Dear colleague,

Consider a model silicon inversion layer at 300 K with $n=$ 10¹¹ cm$^{-2}$: one subband, one spin, one valley, no Coulomb interaction, and an assumed isotropic mass of 0.2 electron masses. How does its exchange pressure respond if, at fixed $n$, you make one of these changes?

(a) Warm the gas to 400 K.
(b) Shift its statistics parameter from $\alpha=1$ to 0.8 or 1.2.
(c) Open a second valley of equal energy.

\textbf{The result needed.} Exchanging two particles gives the phase $e^{i\pi\alpha}$, so $\alpha=0$ means bosons and $\alpha=1$ fermions. Wave functions stay finite at contact. With $\lambda^2=2\pi\hbar^2/(mk_BT)$, the pressure to second virial order is $P=nk_BT(1+nB_2)$, and I call $\Pi=n^2k_BT\,B_2$ the exchange pressure.

In the bosonic gauge the relative angular momentum $l$ is even, and the flux turns the Bessel index into $|l-\alpha|$. With $x=mk_BTr^2/(2\hbar^2)$, the trace of the relative kernel is
\begin{equation}
Z_{\rm rel}(\alpha)=\frac12\int_0^\infty dx\,e^{-x}\sum_{l\ \rm even}I_{|l-\alpha|}(x).
\end{equation}
It diverges with the area, so replace $e^{-x}$ by $e^{-x\cosh t}$, $t>0$. Each integral becomes $e^{-|l-\alpha|t}/\sinh t$, and for $0\le\alpha\le2$ the geometric sums give
\begin{equation}
Z_t(\alpha)=\frac{\cosh[(1-\alpha)t]}{2\sinh^2t},\qquad
\lim_{t\to0}\,[Z_t(\alpha)-Z_t(0)]=\frac{(1-\alpha)^2-1}{4}.
\end{equation}
For area $A$, $Z_1=A/\lambda^2$, $Z_2=2Z_{\rm rel}\,A/\lambda^2$ and $B_2=A(\frac12-Z_2/Z_1^2)$. Hence $B_2(\alpha)-B_2(0)$ is $-2\lambda^2$ times this limit. For bosons $Z_2=\frac12[Z_1^2+A/(2\lambda^2)]$, so $B_2(0)=-\lambda^2/4$ and
\begin{equation}
B_2(\alpha)=\lambda^2\left[\frac14-\frac{(1-\alpha)^2}{2}\right],\qquad 0\le\alpha\le2.
\end{equation}

\textbf{Reasoning first.}

(a) Warming shrinks $\lambda^2$ as $1/T$, but $\Pi$ carries a factor $T$. The two cancel: $\Pi$ stays put, while its share of the pressure falls.

(b) The fermion point is the maximum of a parabola. Either shift lowers $\Pi$, by equal amounts, and the response starts at second order.

(c) A pair from different valleys admits all integers $l$. At $\alpha=1$ the set of $|l-1|$ is then that of $|l|$, so the pair behaves as free and distinguishable and contributes nothing to $B_2$. With equal populations half of all pairs are of this kind, so $\Pi$ must fall.

\textbf{Then calculation.} At the start $n\lambda^2=$ 0.0926, below one, and
\begin{equation}
\Pi_0=\frac{n^2k_BT\lambda^2}{4}=\frac12\,\frac{\pi\hbar^2n^2}{m},
\end{equation}
which is 9.59 × 10⁻⁸ N/m in this model.

(a) The change in $\Pi$ is zero. The ratio $\Pi/(nk_BT)=n\lambda^2/4$ falls from 2.31\% to 1.74\%.

(b) For $\alpha=1\pm\delta$, with $0\le\delta\le1$,
\begin{equation}
\frac{\Pi}{\Pi_0}=1-2\delta^2,
\end{equation}
so both shifts lower $\Pi$ by 8.0\%, to 8.82 × 10⁻⁸ N/m.

(c) Half the pairs keep $B_2=\lambda^2/4$ and half have zero. The average is $\lambda^2/8$, and $\Pi$ drops by half, to 4.79 × 10⁻⁸ N/m.

Of the three changes, opening the valley therefore moves the exchange pressure most, and warming does not move it at all.

The plot below shows $\Pi/\Pi_0$ against $\alpha$ for one valley, with $n=$ 10¹¹ cm$^{-2}$ and the mass held fixed, and marks the outcome of each change. Warming leaves the gas at the top of the parabola, the two shifts in $\alpha$ take it slightly down either side, and the second valley drops it well below the curve at $\alpha=1$.

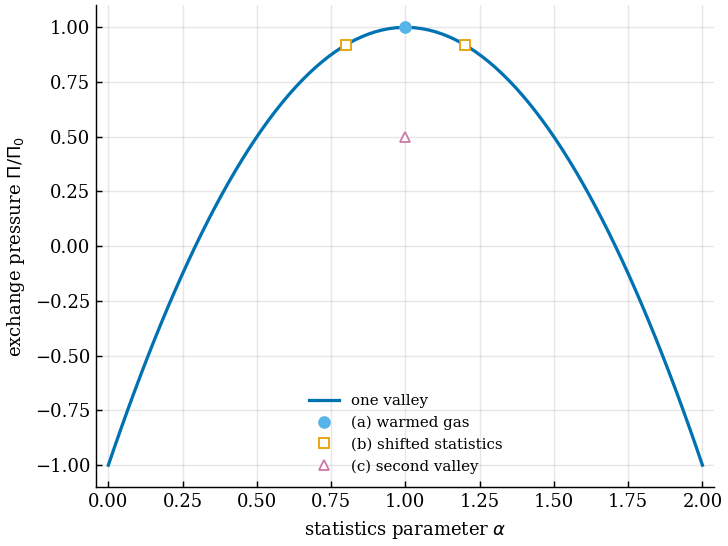

